Dear colleague,

The trap-limited currents of your film at different temperatures, extrapolated upwards, cross near Vc = qNtL²/(2ε). The crossing is a single point in the limit of large l = Tt/T. Below I derive that limit, its correction and the window around it.

PREMISES
Electrons drift with constant mobility μ from an ohmic contact (zero field at x = 0), and diffusion is neglected. Traps at depth D below the band edge have density (Nt/kTt)exp(−D/kTt), are neutral when empty and have unit degeneracy. Nt, Tt, μ, ε and the effective band density Nc do not depend on T, and T < Tt. Field and current are magnitudes. Free charge is small beside trapped charge.

With the quasi-Fermi level at depth F ≫ kT, n = Nc exp(−F/kT). Integrating the Fermi occupation over the traps, with the band-edge limit moved to infinity, gives

nt = g Nt (n/Nc)^(1/l), g = (π/l)/sin(π/l).

SCALING
Set s = x/L, e = EL/V, v = V/Vc and j = JL/(qμNcV). Since n/Nc = j/e, Poisson's equation becomes

de/ds = (2g/v) j^(1/l) e^(−1/l), with ∫₀¹ e ds = 1.

The factor (2g/v)j^(1/l) can therefore depend on l alone. The solution is e = c s^(l/(l+1)), c = (2l+1)/(l+1), and hence

j = K(l) v^l, K = c^(l+1) [l/(2(l+1)g)]^l.

In full,

J = qμNc c^(l+1) [lε/((l+1)g q Nt)]^l V^(l+1)/L^(2l+1).

LARGE l: THE CROSSING
Expanding the logarithms,

ln K = ln 2 − 3/2 − b/l + …, b = π²/6 − 3/8 = 1.27.

So J → 2e^(−3/2)(qμNcV/L)v^l, which at v = 1 no longer depends on l. Equating the currents at l₁ and l₂ gives ln v = −(ln K₂ − ln K₁)/(l₂ − l₁), or

V₁₂ ≈ Vc[1 − b/(l₁l₂)].

The π²/6 comes from thermal smearing of the occupation. A sharp step at F sets g = 1 and turns the correction into +(3/8)/(l₁l₂).

l NEAR 1
With δ = l − 1 → 0, g ≈ 1/δ and K ≈ (9δ/16)(1 + δ ln δ). Moving the band-edge limit to infinity added a fraction of about (n/Nc)^δ to nt, so this form requires δ ln(Nc/n) ≫ 1.

LOW VOLTAGE
Let fixed charge neutralise the trapped electrons that accompany a thermal density n₀. Far from the contact the field is J/(qμn₀). With y the field divided by this value,

dy/dx = (y^(−1/l) − 1)/x₀, x₀/L ≈ (v/2g)(Nc/n₀)^(1/l).

For l x₀ ≪ L, integrating the field deficit at the contact gives

J ≈ (qμn₀V/L)(1 + a x₀/L), a = ∫₀¹ (1−y)/(y^(−1/l)−1) dy.

For large l, a → l ln 2. The ohmic and trap-limited asymptotes meet at

VΩ = Vc[n₀/(NcK)]^(1/l).

HIGH VOLTAGE
Now take all traps as full and keep the free charge: ε dE/dx = qNt + J/(μE). To first order in Nt, V = (2/3)(2J/εμ)^(1/2) L^(3/2) + 2Vc/3, so

J ≈ (9/8)εμV²/L³ [1 − (4/3)Vc/V].

The leading square law meets the trap-limited law at

VS = Vc[(9/16)Nt/(KNc)]^(1/(l−1)).

At fixed n₀, Nc and l, VΩ ∝ NtL²/ε and VS ∝ Nt^(l/(l−1))L²/ε. These give the crossovers in L, Nt and ε at fixed voltage.

NUMBERS
I treat a model of your amorphous TiO₂ film: L = 50 nm and Tt = 1200 K, with assumed relative permittivity 30, Nt = 10¹⁹ cm⁻³, Nc = 10¹⁹ cm⁻³ and, at 300 K, n₀ = 10¹² cm⁻³. Then Vc = 7.54 V.

T = 200 K: l = 6, K = 0.358
T = 300 K: l = 4, K = 0.318
T = 400 K: l = 3, K = 0.280

The full K puts the crossing of the first two curves at 7.10 V and that of the last two at 6.64 V, both below Vc.

The three trap-limited currents cross close together just below Vc, and at voltages below the crossings the warmer film carries the larger current. Plotted is J/(qμNc) from the power law with the full K, extrapolated up to and beyond Vc, for L = 50 nm, Tt = 1200 K, relative permittivity 30 and Nt = 10¹⁹ cm⁻³.

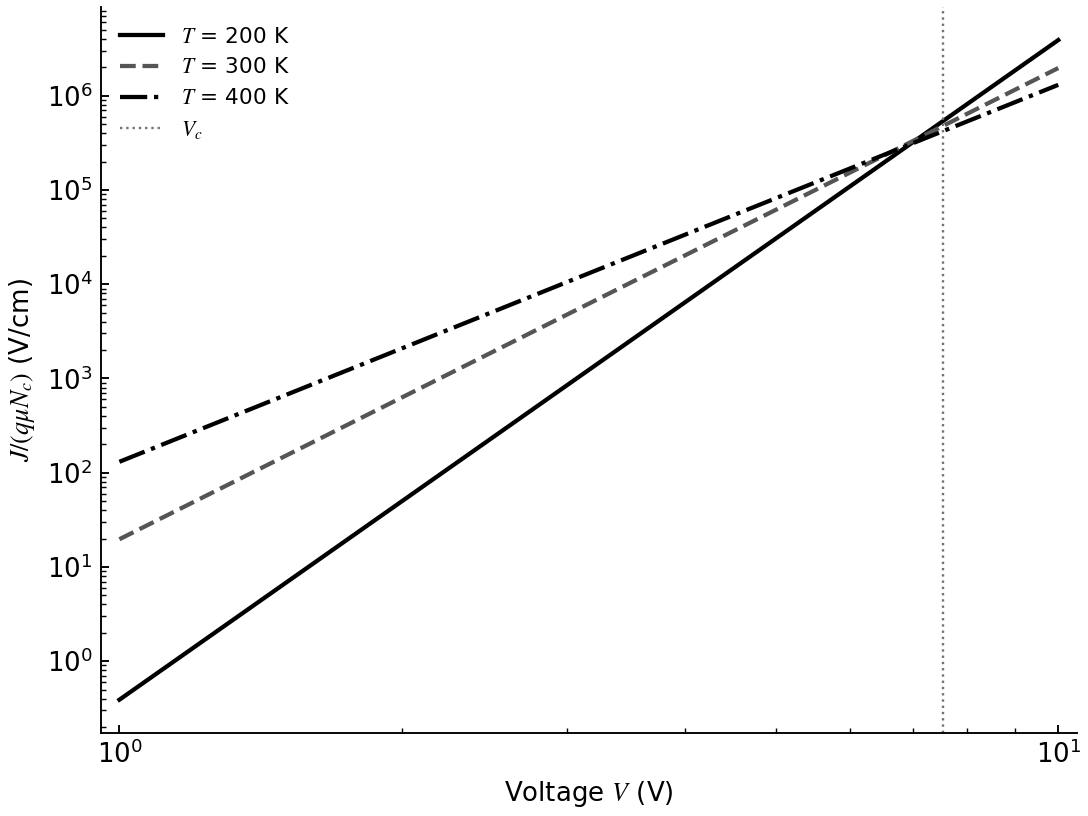

At 300 K, VΩ = 0.179 V and VS = 9.12 V. At VS the correction (4/3)Vc/V is 1.10, above 1, so VS marks where the asymptotes meet and the square law is not yet reached. At 1 V the corresponding thicknesses are 118 nm on the ohmic side and 16.6 nm on the square-law side. At that voltage the trap-limited current of the model film rises by a factor 50.5 from 200 to 300 K.

WHY THE CROSSING IS AN EXTRAPOLATION
The power law gives nt/Nt = [cvl/(2(l+1))] s^(−1/(l+1)). This exceeds 1, more electrons than traps, for

s < [cvl/(2(l+1))]^(l+1).

At 300 K that is a fraction 0.193 of the film at Vc, but 7.94 × 10⁻⁶ at 1 V. At Vc the fraction tends to e^(−3/2) for large l, so it does not vanish there. Fit the power laws well below Vc, extend them to their crossing, and obtain Nt from 2εVc/(qL²), after dividing the crossing voltage by 1 − b/(l₁l₂).